Hi Ngozi,

Go for 4.5 nm of SiO₂, and put the storage sites 10 nm apart, not 7.

You wanted each charge in the monolayer to stay for at least a day, and neighbours to interact by less than $k_BT$ at room temperature. The first condition sets a minimum oxide thickness and the second a maximum.

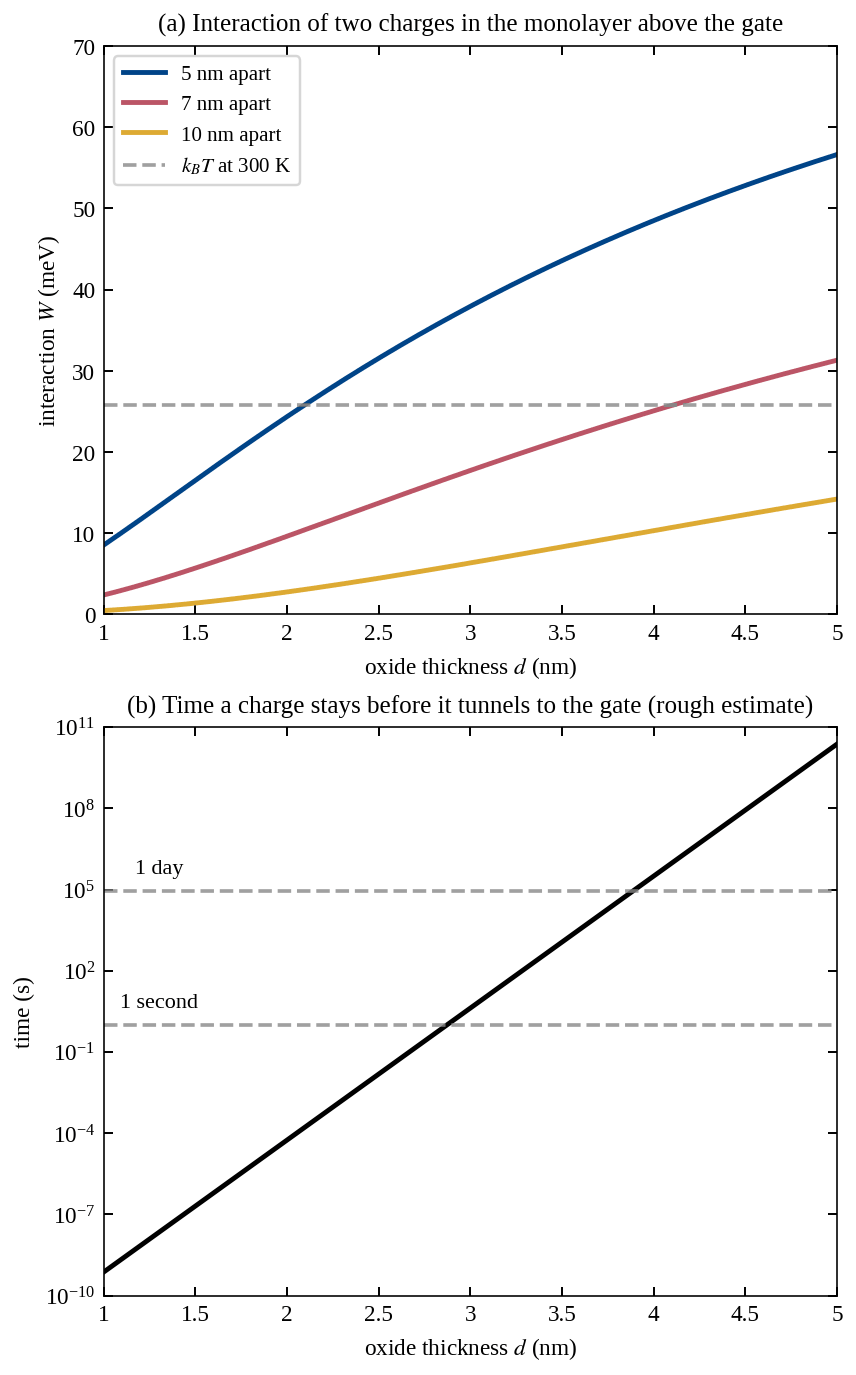

For 7 nm spacing, find where the black line in (b) passes "1 day", then where the salmon curve in (a) crosses the dashed line. Your allowed thicknesses lie between those two points, a window only about 0.2 nm wide.

That is too narrow for this estimate. In (b), going from one second to one day takes nearly five decades in time and about 1 nm of oxide, so each decade costs about 0.2 nm. If the assumed rate of escape attempts is ten times too low, the window is gone.

At 10 nm spacing, the yellow curve never reaches $k_BT$ in the range drawn, so you can spend thickness on storage time. At 4.5 nm the interaction is still only about half of $k_BT$, while the black line is three decades above the day mark.

You need most of that margin, because the barrier height sits in the exponent. The time scales as $e^{2\kappa d}$, where $d$ is the oxide thickness and $\kappa$ grows as the square root of the barrier. With the assumed 3 eV, $2\kappa d\approx 50.5$ at 4.5 nm. A barrier 20% lower multiplies this by $\sqrt{0.8}$, giving 45.2. The loss of 5.3 is a factor of about 200 in time, which still leaves you several days.

One condition on (a): it is an electrostatic model with an ideal metal gate, the static response of the oxide and no free carriers in the monolayer. Keep the layer undoped if you want to use these curves.

Best,
Mateo